Appendix. Steady vacancy pile-up with site exclusion under bias

Model and conventions

A layer occupies 0 ≤ x ≤ L between two planar electrodes and is held at a uniform temperature T. The Boltzmann constant is k and the elementary charge is e. The anode at x = 0 is at the potential V > 0, and the cathode at x = L is at potential zero. The layer contains mobile vacancies of charge q > 0. The sites open to them have the number density N and lie on M equivalent planes at x = (j − 1/2)d, with j = 1, …, M and L = Md. The occupation θ is the fraction of these sites that hold a vacancy, so that the vacancy density is Nθ. It is taken to be uniform within each plane. Four premises define the model.

P1, site exclusion. A site holds one vacancy or none. Apart from this restriction the vacancies do not interact, and each has the same energy U in the absence of a field.

P2, uniform field. The potential is φ(x) = V(1 − x/L), and the field is E = V/L. The charge of the vacancies is compensated locally by a background that exerts no other force on them.

P3, blocking electrodes. No vacancy crosses either electrode, and none is created or destroyed in the layer. The mean occupation is m, with 0 < m < 1.

P4, thermally activated hopping. A vacancy attempts to hop to the adjacent site of each neighbouring plane with the frequency ν. The barrier has the height W at zero field, and its top lies midway between the planes. The occupations of different sites are treated as statistically independent.

The reduced position and the reduced bias are

ξ = x/L,   u = qV/kT.

Profiles are written as functions of ξ, and a prime denotes a derivative with respect to ξ.

Problem 1. The electrochemical potential

Find the electrochemical potential μ of the vacancies on a plane with a large number G of sites, of which n = Gθ are occupied.

Solution. By P1 the vacancies can be arranged in Ω = G!/[n!(G − n)!] ways, all with the energy n(U + qφ). For large n and G − n, Stirling's formula gives

ln Ω = −G[θ ln θ + (1 − θ) ln(1 − θ)].

The free energy of the plane is F = n(U + qφ) − kT ln Ω. Differentiating with respect to n at fixed G, with ∂/∂n = (1/G) ∂/∂θ, gives

μ = U + qφ + kT ln[θ/(1 − θ)].   (1)

Exclusion enters through the factor 1 − θ. It makes μ diverge as θ approaches 1, so a finite difference of electrostatic energy cannot fill a plane completely.

Problem 2. The flux

Find the net flux between neighbouring planes with occupations pⱼ and pⱼ₊₁, and its continuum limit.

Solution. A hop toward the cathode lowers the electrostatic energy by qEd. Define b = qEd/kT = u/M. Since the top of the barrier lies midway, the field lowers the barrier by qEd/2 for a forward hop and raises it by the same amount for a backward hop. For qEd/2 < W the two rates are Γ exp(b/2) and Γ exp(−b/2), where Γ = ν exp(−W/kT).

A hop needs an occupied starting site and a free target site. By P4 the probability of this arrangement is A = pⱼ(1 − pⱼ₊₁) for a forward hop and B = pⱼ₊₁(1 − pⱼ) for a backward hop. A plane has Nd sites per unit area, so the number flux toward the cathode is

J = NdΓ[A exp(b/2) − B exp(−b/2)].   (2)

The bracket equals (A − B) cosh(b/2) + (A + B) sinh(b/2). Let pⱼ and pⱼ₊₁ be the values of a smooth function θ at x − d/2 and x + d/2, and expand in d at fixed E. Then

A − B = pⱼ − pⱼ₊₁ = −d ∂θ/∂x + O(d³),
A + B = 2θ(1 − θ) + O(d²).

With the diffusion coefficient D = Γd², the leading order is

J = −ND[∂θ/∂x − (qE/kT) θ(1 − θ)].   (3)

This continuum form presupposes b ≪ 1 and a profile that changes little from one plane to the next. Exclusion cancels from the diffusion term, because the products pⱼpⱼ₊₁ drop out of A − B, and it remains in the drift term.

From Eq. (1), ∂μ/∂x = kT(∂θ/∂x)/[θ(1 − θ)] − qE. Equation (3) is therefore equivalent to

J = −(ND/kT) θ(1 − θ) ∂μ/∂x.   (4)

Problem 3. The shape of the steady profile

Find the steady occupation between blocking electrodes, up to one constant.

Solution. Conservation of vacancies reads N ∂θ/∂t = −∂J/∂x. In a steady state J is thus independent of x. By P3 it is zero at the electrodes, so it is zero throughout, and Eq. (3) becomes

θ′ = uθ(1 − θ).   (5)

The constants θ = 0 and θ = 1 solve this equation. By the uniqueness theorem for ordinary differential equations no other solution touches them, so a profile with 0 < m < 1 lies strictly between them and rises monotonically toward the cathode. Dividing Eq. (5) by θ(1 − θ) and integrating gives

ln[θ/(1 − θ)] = u(ξ − s),

where s is the constant of integration. Solving for θ,

θ = 1/[1 + exp(u(s − x/L))].   (6)

The function (6) takes the value 1/2 at x = sL, a position that need not lie inside the layer. The ratio θ/(1 − θ) grows by the factor exp(1) over the length

ℓ = L/u = kT/(qE).

Insertion into Eq. (1) gives μ = U + qV(1 − s). This is independent of position, as Eq. (4) requires at zero flux.

The same shape follows on the lattice without an expansion in d. Setting J = 0 in Eq. (2) gives

pⱼ₊₁/(1 − pⱼ₊₁) = exp(b) pⱼ/(1 − pⱼ).

Equation (6), evaluated at ξ = (j − 1/2)/M, satisfies this recurrence for any b, because u(ξ − s) increases by u/M = b from plane to plane.

Problem 4. The constant fixed by the number of vacancies

Determine s from the mean occupation in the continuum description, and find the occupations at the two electrodes.

Solution. Define the cumulative occupation C(ξ) as the integral of θ from 0 to ξ. Premise P3 requires C(1) = m. By Eq. (5), uθ = θ′/(1 − θ), which is the derivative of −ln(1 − θ). Hence

C(ξ) = (1/u) ln{[1 − θ(0)]/[1 − θ(ξ)]}.   (7)

Write w = exp(u s). Equation (6) gives 1 − θ(ξ) = w/[w + exp(uξ)], and the condition C(1) = m becomes

[w + exp(u)]/(w + 1) = exp(m u).

This equation is linear in w, and its solution is

exp(u s) = [exp(u) − exp(m u)]/[exp(m u) − 1].   (8)

For u > 0 and 0 < m < 1 the numerator and the denominator are both positive, so there is one real s for each pair of u and m. Equations (6) and (8) are the steady profile under P1 to P4 in the continuum limit. They contain neither ν nor W, and the thickness enters through x/L alone.

Eliminating s gives

θ(ξ) = [exp(m u) − 1] exp(uξ) / {exp(u) − exp(m u) + [exp(m u) − 1] exp(uξ)}.   (9)

At the anode and at the cathode this reduces to

θ(0) = [exp(m u) − 1]/[exp(u) − 1],
θ(1) = [1 − exp(−m u)]/[1 − exp(−u)].   (10)

Equation (8) also holds for negative u. Replacing u by −u turns s into 1 − s and θ(ξ) into θ(1 − ξ), so reversing the bias mirrors the profile.

Problem 5. Limits and the onset of a half-filled zone

Find the profile (a) at weak bias, (b) at small m and (c) at strong bias. (d) For m < 1/2, find the bias at which the occupation at the cathode reaches 1/2.

Solution. (a) At u = 0 the occupation is m everywhere. To first order in u, the right side of Eq. (5) may be evaluated at θ = m. The profile is then a straight line with mean m:

θ = m + u m(1 − m)(ξ − 1/2) + O(u²).

(b) Let m tend to zero at fixed u. In Eq. (9) the factor exp(m u) − 1 becomes m u and the denominator becomes exp(u) − 1. To first order in m the result is the Boltzmann profile

θ_B(ξ) = m u exp(uξ)/[exp(u) − 1].   (11)

It has the mean m and solves θ′ = uθ, which is Eq. (5) without the exclusion factor. At the cathode, Eqs. (10) and (11) give

θ_B(1)/θ(1) = m u/[1 − exp(−m u)].   (12)

This ratio exceeds 1 and depends on the product m u alone. Agreement of the two profiles at the cathode therefore requires m u ≪ 1, a condition that a small m does not ensure. Since θ_B(1) > m u, the Boltzmann profile violates P1 for every u ≥ 1/m.

(c) Taking exp(u) out of the numerator of Eq. (8) and exp(m u) out of the denominator gives

s = 1 − m + (1/u) ln{[1 − exp(−(1 − m)u)]/[1 − exp(−m u)]}.

When both m u and (1 − m)u are large, the logarithm tends to zero and s tends to 1 − m. The profile approaches a step, with a filled zone of thickness mL at the cathode and an emptied zone of thickness (1 − m)L at the anode. Further bias narrows the edge between them, whose scale is ℓ, and leaves the limiting thickness mL unchanged.

(d) By Eq. (10), θ(1) > 1/2 is equivalent to g(u) > 0, where

g(u) = 1 + exp(−u) − 2 exp(−m u).

This function starts from g(0) = 0 and tends to 1 at large u. Its derivative is exp(−m u)[2m − exp(−(1 − m)u)]. For m < 1/2 the derivative is negative at first and changes sign once, so g has a single positive zero u*. It satisfies

m u* = ln 2 − ln[1 + exp(−u*)],   (13)

and hence u* < (ln 2)/m. Above the voltage V* = u*kT/q we have s < 1. Also s > 0, because θ(0) < m < 1/2. A zone of thickness (1 − s)L next to the cathode is then more than half filled.

Problem 6. The approach to the steady state

Show that every initial profile with mean m relaxes to Eq. (9) at constant bias, and find the longest relaxation time.

Solution. With the reduced time τ = Dt/L², conservation of vacancies and Eq. (3) give

∂θ/∂τ = [θ′ − uθ(1 − θ)]′.

Integrate from 0 to ξ and use the vanishing of the flux at the anode. The cumulative occupation, now dependent on time, obeys

∂C/∂τ = C″ − uC′(1 − C′),

with C = 0 at ξ = 0 and C = m at ξ = 1. Make the Cole–Hopf substitution ψ = exp(uC). Then ψ′ = uC′ψ and ψ″ = (uC″ + u²C′²)ψ, so the equation becomes linear:

∂ψ/∂τ = ψ″ − uψ′,   ψ(0) = 1,   ψ(1) = exp(m u).   (14)

Its time-independent solution is

ψ∞(ξ) = 1 + [exp(m u) − 1][exp(uξ) − 1]/[exp(u) − 1].

The occupation is recovered as θ = ψ′/(uψ). Applied to ψ∞ this reproduces Eq. (9), which confirms Eq. (8) by a second route.

The difference ψ − ψ∞ vanishes at both electrodes. Writing it as exp(uξ/2) y turns Eq. (14) into ∂y/∂τ = y″ − (u²/4)y, with y = 0 at both ends. A Fourier sine series solves this equation:

ψ − ψ∞ = exp(uξ/2) Σₙ aₙ sin(nπξ) exp[−(n²π² + u²/4)τ],

where n = 1, 2, … and the coefficients aₙ are fixed by the initial profile. Every term decays. For τ > 0 the series can be differentiated term by term, and ψ ≥ 1, so θ = ψ′/(uψ) tends to the steady profile. The slowest term, n = 1, has the time constant

t₁ = L²/[D(π² + u²/4)].   (15)

This time is independent of m. When the bias is removed, θ obeys the diffusion equation with zero slope at both ends. Its slowest decaying mode is cos(πξ), and the pile-up disappears with the time constant t₀ = L²/(π²D). At equal temperatures the ratio of the two times is t₀/t₁ = 1 + u²/(4π²).

Problem 7. The compensation required by a uniform field

Suppose that the background cancels the mean vacancy charge but leaves a fraction f of the redistributed charge uncompensated. The net charge density is then f qN(θ − m). For a layer of uniform permittivity ε, find the variation of the field that the profile (6) would produce, and state the condition for consistency with P2.

Solution. Gauss's law, ε dE/dx = f qN(θ − m), integrates to

E(ξ) − E(0) = (f qNL/ε)[C(ξ) − mξ].

The bracket vanishes at both electrodes, and it is convex because θ increases with ξ. Its minimum lies at the position ξₘ where θ = m. From Eq. (6),

ξₘ = s + (1/u) ln[m/(1 − m)].   (16)

By Eq. (7) the depth of the minimum is

Δ = mξₘ − (1/u) ln{[1 − θ(0)]/(1 − m)}.   (17)

The product NLΔ is the net number of vacancies per unit area that cross the plane ξₘ while the pile-up forms from a uniform distribution. The largest and the smallest field differ by f qNLΔ/ε. Relative to V/L this spread is

η = f qNL²Δ/(εV).   (18)

The profile is consistent with P2 when η ≪ 1. At fixed u and m, the admissible f for a prescribed η falls as 1/L².

Problem 8. A vacancy-rich TiO₂ layer

A model TiO₂ layer with m = 0.1 is held at V = 0.2 V and T = 500 K. Use the compiled values for rutile: the lattice constants a = 4.59308 Å and c = 2.95889 Å (295 K; Burdett 1987), and the static dielectric constant along the c axis, ε/ε₀ = 170 (Crystal data cards; temperature not stated), where ε₀ is the vacuum permittivity. These values are taken to apply unchanged to the layer.

The remaining parameters are assumed. The vacancies carry the charge q = ze with z = 2. Each tetragonal unit cell offers one site to them, and the field lies along c, so that N = 1/(a²c) and d = c. The layer has M = 50 planes. The assumed attempt frequency is ν = 10¹³ s⁻¹ and the assumed barrier is W = 1 eV. The results are those of this model.

Find (a) the steady profile, (b) the effect of exclusion, (c) the relaxation times and (d) the largest f that keeps η at or below 0.1.

Solution. (a) The site density is N = 1.60 × 10²² cm⁻³, the thickness is L = 14.8 nm, and the field is E = 1.35 × 10⁵ V/cm. With kT = 43.1 meV,

u = 9.28,   m u = 0.928,   b = 0.186.

Equation (8) gives exp(u s) = 7030 and s = 0.9541. The steady occupation is therefore

θ = 1/{1 + exp[9.28 (0.9541 − x/L)]}.

Its length scale is ℓ = 1.59 nm. By Eq. (10) it rises from θ(0) = 1.42 × 10⁻⁴ at the anode to θ(1) = 0.605 at the cathode, where the vacancy density is 9.69 × 10²¹ cm⁻³. By Eq. (16) it crosses the mean value at ξₘ = 0.717. The layer is depleted on the anode side of this plane and enriched on the cathode side.

Equation (13) has the root u* = 6.92, which corresponds to V* = 0.149 V. The applied voltage exceeds V*, and the zone that is more than half filled has the thickness (1 − s)L = 0.678 nm. This is less than the strong-bias limit mL = 1.48 nm.

The continuum value of s can be compared with the lattice value, which follows from requiring that the average of Eq. (6) over the M planes equal m. Solving this condition numerically gives an s that is smaller by 6.1 × 10⁻⁵.

(b) Equations (6) and (11) give the following occupations.

x/L      with exclusion, θ      without exclusion, θ_B
0        1.42 × 10⁻⁴      8.63 × 10⁻⁵
1/4      0.00145      8.79 × 10⁻⁴
1/2      0.0145      0.00895
3/4      0.131      0.0912
9/10     0.377      0.367
1        0.605      0.928

At the cathode the Boltzmann profile is too high by the factor 1.53, in accordance with Eq. (12). Both profiles hold the same number of vacancies, and θ exceeds θ_B at the other tabulated positions. The tenth of the layer next to the cathode holds the share 1 − C(9/10)/m of all vacancies. By Eq. (7) this is 49.1 %, compared with 60.5 % without exclusion. The bias u = 1/m, at which the Boltzmann profile already exceeds one vacancy per site, corresponds to 0.215 V.

The steady profile steepens with rising bias from a gentle slope toward a step at ξ = 1 − m, while the occupation stays below 1. The curves show Eqs. (6) and (8) for m = 0.1 and T = 500 K at V = 0.05, 0.2 and 0.6 V. The Boltzmann profile (11), drawn for 0.2 V, lies slightly below θ over most of the layer and overshoots it near the cathode.

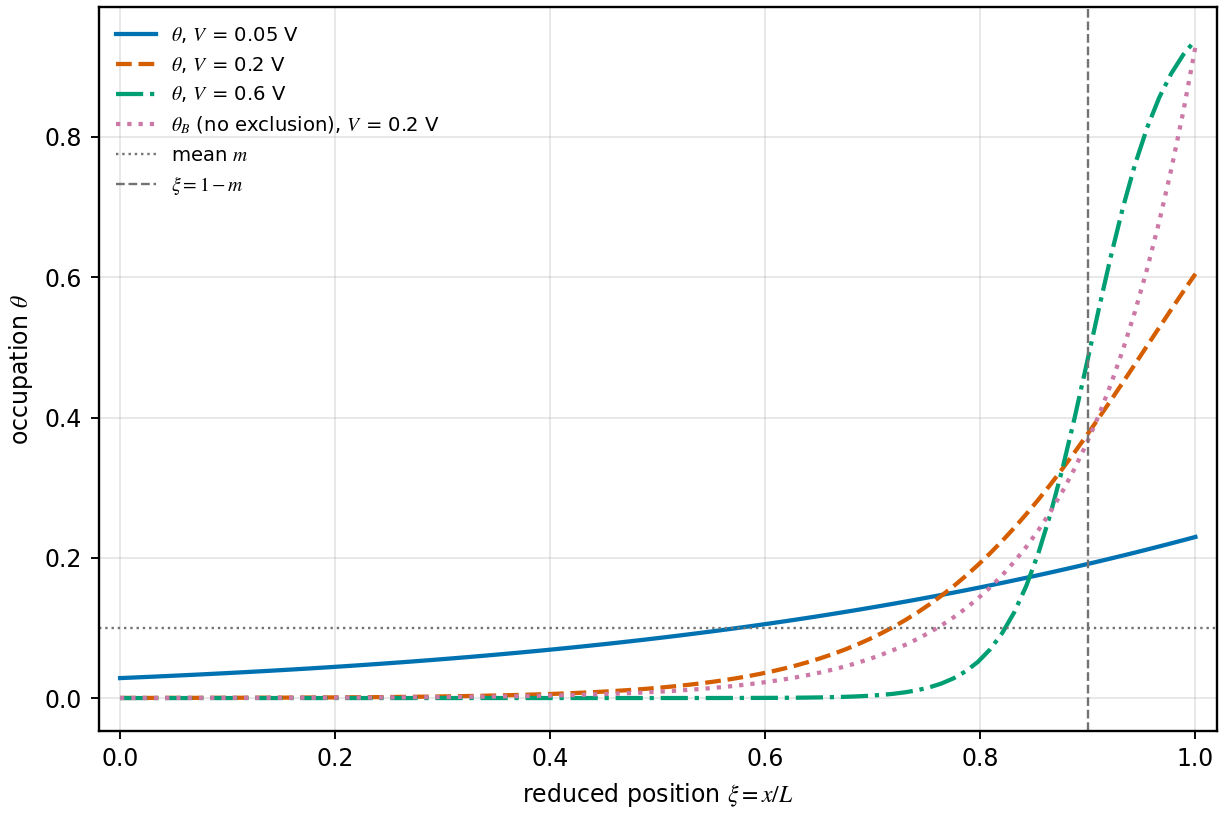

(c) The hopping rate is Γ = 833 s⁻¹, and D = 7.29 × 10⁻¹³ cm²/s. By Eq. (15) the pile-up forms with the longest time constant t₁ = 0.0956 s. After removal of the bias at the same temperature it decays with t₀ = 0.304 s. If the layer is cooled to 300 K before the bias is removed, the same ν and W give t₀ = 1.60 × 10⁶ s.

(d) Equation (17) gives Δ = 0.0604, so that 1.43 × 10¹⁵ vacancies per cm² cross the plane ξₘ. Equation (18) becomes

η = 225 f.

A fixed uniform background has f = 1 and thus fails the condition η ≪ 1. The requirement η ≤ 0.1 is met for f ≤ 4.4 × 10⁻⁴, so the compensating charge has to follow the vacancies to within this fraction. With the local compensation of P2, a bias of 0.2 V at 500 K raises the occupation at the cathode from 0.1 to 0.605 and lowers the occupation at the anode to 1.42 × 10⁻⁴.